How much does the point-nucleus assumption matter in the Dirac energy of H₂⁺?

I am working through the Dirac equation for one electron and two fixed nuclei of equal charge Z, a distance R apart. My notes say that, in atomic units, the energy scales as E = Z² ε(ZR, Z/c), that j_z and parity are conserved, and that the ground-state spinor behaves as r^(γ−1) at each nucleus, with γ = √(1 − Z²/c²). The leading relativistic shift is

E₂ = ⟨σ·p ψ₀| V − E₀ |σ·p ψ₀⟩/(4c²),

which becomes −Z⁴/(8c²) for separated atoms and −(2Z)⁴/(8c²) for the united atom. For H₂⁺ at R = 2 bohr it gives −7.37 × 10⁻⁶ hartree.

All of this treats the nuclei as points. What changes if they have a radius? I wanted to multiply the change in the potential by the electron density at the nucleus, but γ < 1 makes that density infinite. What is the first correction, and how does it compare with E₂?

Answer

The density to use is the one at the nuclear radius, and that is finite. Nuclei of radius a raise the level by an amount proportional to a^(2γ). For model nuclei with an assumed radius of 1 × 10⁻¹⁵ m, the rise in your case is 3.14 × 10⁻¹⁰ hartree, a fraction 4.26 × 10⁻⁵ of |E₂|. Nearly all of it is present in the Schrödinger energy as well.

I use Hartree atomic units, with c = 137.036, and write λ = Z/c. The nuclei are clamped, and energies exclude the rest energy and the nuclear repulsion. The state is the lowest one, with j_z = 1/2 and even parity. Its nonrelativistic limit for point nuclei is a real, normalised orbital ψ₀ of energy E₀, times a constant unit spinor u. The value of ψ₀² at either nucleus is ρ₀. The premises are λ ≪ 1, Za ≪ 1, a ≪ R, ZR of order 1 or larger, and a gap of order Z² to the other levels of the same j_z and parity.

1. Where the point charge enters

Call the large component φ and the small component χ/c. With σ the Pauli matrices and p = −i∇, the Dirac equation is

(V − E)φ + σ·p χ = 0,
σ·p φ − 2χ + (V − E)χ/c² = 0.   (1)

For point nuclei A and B, V = −Z/r_A − Z/r_B. This potential is invariant under rotations about the axis and under inversion through the midpoint, so j_z and parity are conserved. The point charge is used in three places.

The first is the scaling. Measure lengths in units of 1/Z and energies in units of Z², and take a factor Z out of χ. The potential becomes that of two unit charges a distance ZR apart, and 1/c² in (1) becomes λ². Hence E = Z² ε(ZR, λ). This step requires that the nucleus bring no length of its own.

The second is the singularity. Near A the potential of B reduces to a constant, and the spinor separates into partial waves about A. With r = r_A and n the radial unit vector, the s wave has φ = g(r)u and χ/c = −i f(r)(σ·n)u. Its density is g² + f², and (1) becomes

g′ = [2c + (E − V)/c] f,
(r²f)′ = −r²(E − V) g/c.   (2)

If V follows −Z/r all the way to the origin, this term dominates both right-hand sides as r → 0. Taking g and f proportional to r^(γ−1) gives (γ − 1)g = λf and (γ + 1)f = −λg, so γ² = 1 − λ². The positive root is the one with a finite potential energy.

The third is the evaluation of the shift. Solve the second line of (1) for the term 2χ, insert it in the first line, and project on ψ₀:

(E − E₀)⟨ψ₀|φ⟩ = ⟨σ·p ψ₀| V − E |χ⟩/(2c²).   (3)

At lowest order in λ² one has φ = ψ₀ and χ = σ·p ψ₀/2, and E on the right is E₀. That gives your formula. The spin term contains ∇ψ₀ × ∇ψ₀, which vanishes, so

E₂ = (1/(4c²)) ∫ (V − E₀)|∇ψ₀|² d³r.   (4)

Equation (3) holds for any V, and the point charge enters through the V and ψ₀ put into (4). For a 1s orbital about a point charge Z, |∇ψ₀|² = Z²ψ₀² and ⟨V⟩ − E₀ = −Z²/2, so E₂ = −Z⁴/(8c²). An electron shared between two distant orbitals of this kind has the same shift, and the united atom follows from Z → 2Z.

2. Giving the nuclei a radius

Replace each nucleus by a thin spherical shell of charge Z and radius a. Its potential is −Z/r outside and −Z/a inside. Around each nucleus the potential therefore changes by

δV = Z(1/r − 1/a) for r < a,   with   ∫ δV d³r = (2π/3) Z a².   (5)

The shells do not overlap, so their repulsion is still Z²/R. The axial and inversion symmetries survive, and with them j_z and parity. The scaling law gains an argument and becomes E = Z² ε(ZR, λ, Za). The singularity disappears, because the regular solution of (2) in a constant potential is finite at the origin.

Let Ψ be the normalised four-component spinor for point nuclei, Ψₐ the one for shells, and ΔE the difference of their energies. The two Hamiltonians are Hermitian and differ by δV, summed over both nuclei. Taking the matrix element of each between Ψ and Ψₐ and subtracting gives

ΔE ⟨Ψ|Ψₐ⟩ = ⟨Ψ| δV |Ψₐ⟩.   (6)

Since δV is unbounded, replacing Ψₐ by Ψ in (6) needs a justification. Equations (2) supply it.

3. The two spinors near a nucleus

Solve (2) by iteration, starting from a constant g. Drop E and the potential of B against Z/a, at a relative cost of order Za and a/R. The second equation of (2) gives f = −λg/2 for the point nucleus. For the shell it gives

fₐ = −λg r/(3a) for r < a,
fₐ = −λg/2 + λg a²/(6r²) for r > a.   (7)

The small component thus changes by a finite fraction of itself, but it stays of order λg.

Now put these small components into the first equation of (2), keeping both 2c and the potential in the bracket. For the point nucleus g′ = −[Z + λ²/(2r)]g, so for r < a

g(r) = g(a)[1 + Z(a − r) + (λ²/2) ln(a/r)].   (8)

The logarithm is the singularity expanded in λ². It is integrable, and its average with the weight δV is 5/6.

Outside the shell, fₐ differs from f by the last term of (7). Multiply that term by 2c + λ/r and integrate inward from r ≫ a, where normalisation makes the two spinors agree:

(gₐ − g)/g = −Za²/(3r) − λ²a²/(12r²).   (9)

At r = a this is −Za/3 − λ²/12. Continuing inward with the first line of (7) gives gₐ(0) − gₐ(a) = (Za/3 + λ²/6)g.

In the integral on the right of (6), both large components can therefore be replaced by g(a), with relative errors of order Za and λ². The product of the small components is of relative order λ². The difference (9) falls to order (Za)² at the distances 1/Z that carry the norm, so the overlap in (6) is 1 to the same accuracy.

The second nucleus also mixes in partial waves other than s. Their cross terms with the s wave vanish on integration over angles, because δV is spherical. Their large components vanish at A in the nonrelativistic limit, and their small components are at most of order λg. They add terms of relative order (Za)² and λ².

4. The first correction

By (5) and (6), each nucleus contributes (2π/3) Z a² g(a)². To find g(a), write the point-nucleus solution as

g(r) = C (Zr)^(γ−1) [1 − Zr + …].

For ZR of order 1 or larger, this one-centre form reaches out to r of order 1/Z. There the power is 1 up to terms of order λ², and the large component differs from ψ₀ at that same order. Hence C² = ρ₀ up to relative order λ², and g(a)² = ρ₀ (Za)^(2γ−2). Adding the two nuclei gives

ΔE = (4π/3) Z a² ρ₀ (Za)^(2γ−2),   (10)

with relative corrections of order Za, a/R and λ² when ZR is of order 1 or larger.

The shift is positive, since spreading the charge makes the well shallower. At fixed ZR the density ρ₀ is proportional to Z³, so (10) adds to ε a term proportional to (Za)^(2γ), as the three-argument scaling law requires. Your infinite density has turned into the finite last factor. When λ² ln(1/(Za)) ≪ 1, that factor is 1 + λ² ln(1/(Za)) to first order.

Any spherical nuclear charge of size a is a superposition of shells, and the integral in (5) is linear in the charge. For such a nucleus the a² in front of (10) becomes the mean square radius.

Dividing by the relativistic shift gives

ΔE/|E₂| = K (ca)² (Za)^(2γ−2),   K = (4π/3) Zρ₀/(c²|E₂|).   (11)

Both Zρ₀ and c²E₂ are proportional to Z⁴ at fixed ZR, so K is a function of the single variable ZR. The product ca is the nuclear radius in units of the reduced Compton wavelength of the electron, 1/c.

For separated atoms ρ₀ = Z³/(2π), since each nucleus has half of the electron. For the united atom ρ₀ = (2Z)³/π. With the two limits of E₂ from section 1, the function K therefore tends to 16/3 both as ZR → ∞ and as ZR → 0.

5. The size for H₂⁺

Take Z = 1 and R = 2 bohr. In the coordinates ξ = (r_A + r_B)/R and η = (r_A − r_B)/R, the volume element is (πR³/4)(ξ² − η²) dξ dη and the nuclei lie at ξ = 1, η = ±1. The orbital separates as ψ₀ ∝ X(ξ)Y(η). With q² = −E₀R²/2 and a separation constant Λ,

[(ξ² − 1)X′]′ + (2ZRξ − q²ξ² + Λ)X = 0,
[(1 − η²)Y′]′ + (q²η² − Λ)Y = 0.   (12)

Diagonalising the Schrödinger Hamiltonian in the basis (ξ − 1)^k η^(2m) exp(−3ξ/2), with k = 0, …, 5 and m = 0, …, 3, gives E₀. The η part of the same basis gives Λ. Equations (12) then fix Y as a power series in η², and X as (ξ + 1)^(ZR/q − 1) exp(−qξ) times a power series in (ξ − 1)/(ξ + 1). Keeping five terms of each series, normalising, and evaluating (4) gives

E₀ = −1.102634 hartree,
Λ = 0.81173,
ρ₀ = 0.2097 bohr⁻³,
E₂ = −7.366 × 10⁻⁶ hartree.

The density can be checked against the shift. Integrate (4) by parts, using ∇²ψ₀ = 2(V − E₀)ψ₀ and the fact that ∇²V is 4πZ times a delta function at each nucleus:

c²E₂ = πZρ₀ − ⟨(V − E₀)²⟩/2.   (13)

The two terms are 0.6587 and 0.7970. Their difference, −0.1383, agrees with the value −0.1383 obtained directly from (4).

The assumed radius is a = 1.89 × 10⁻⁵ bohr, and the numbers that follow belong to this model nucleus. The small parameters are Za = 1.89 × 10⁻⁵, a/R = 9.45 × 10⁻⁶ and λ² = 5.33 × 10⁻⁵. The depth Z/a of the potential inside the shell is 1.41 times 2c², so the two terms that were kept together in section 3 are comparable there. Equations (10) and (11) give

(4π/3) Z a² ρ₀ = 3.14 × 10⁻¹⁰ hartree,
(Za)^(2γ−2) = 1.0006,
ΔE = 3.14 × 10⁻¹⁰ hartree,
K = 6.35,
ΔE/|E₂| = 4.26 × 10⁻⁵.

The correction is opposite in sign to E₂. With the last factor of (11) set to 1, the two would cancel at a = 1/(c√K), which is 153 times the assumed radius.

As c → ∞ at fixed a, (10) tends to (4π/3) Z a² ρ₀, which is the finite-size shift of the Schrödinger level. If you define the relativistic shift as the Dirac energy minus the Schrödinger energy for the same nuclei, this part cancels. What remains is, to logarithmic accuracy, (4π/3) Z a² ρ₀ λ² ln(1/(Za)), or about 2 × 10⁻¹³ hartree.

In the Dirac energy itself the whole of ΔE counts. It equals 0.80 times λ²|E₂|, and λ²|E₂| is the order of the terms dropped in passing from (3) to (4). An energy that is to be correct at the level of ΔE therefore needs the next order in λ² together with the nuclear radius.

The nuclear radius a is varied in the plot, which shows ΔE from (10) and its relativistic part, to logarithmic accuracy, at fixed Z = 1 and R = 2 bohr. Growing almost as a², ΔE passes λ²|E₂| at 1.1 × 10⁻¹⁵ m, close to the assumed radius, and reaches |E₂| only at 1.5 × 10⁻¹³ m. Its relativistic part stays more than three orders of magnitude below it throughout.

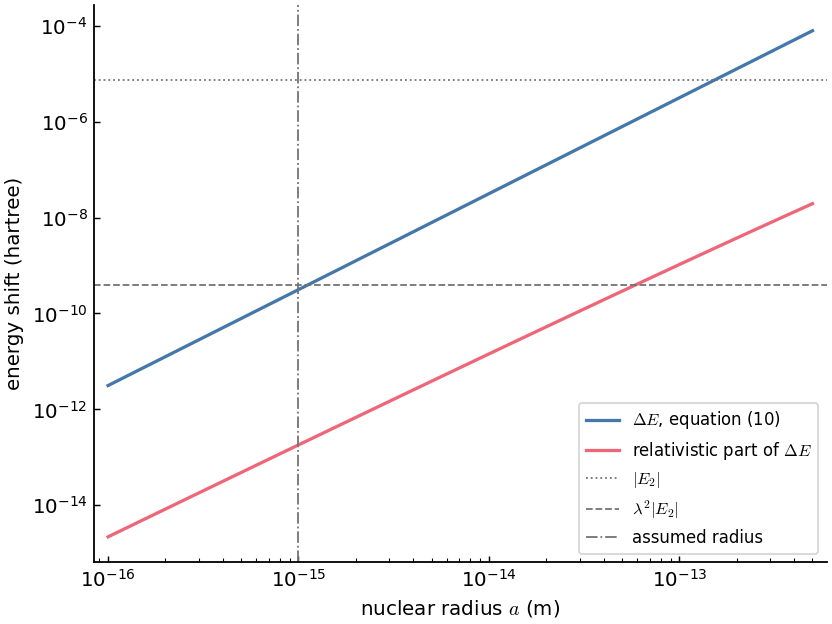

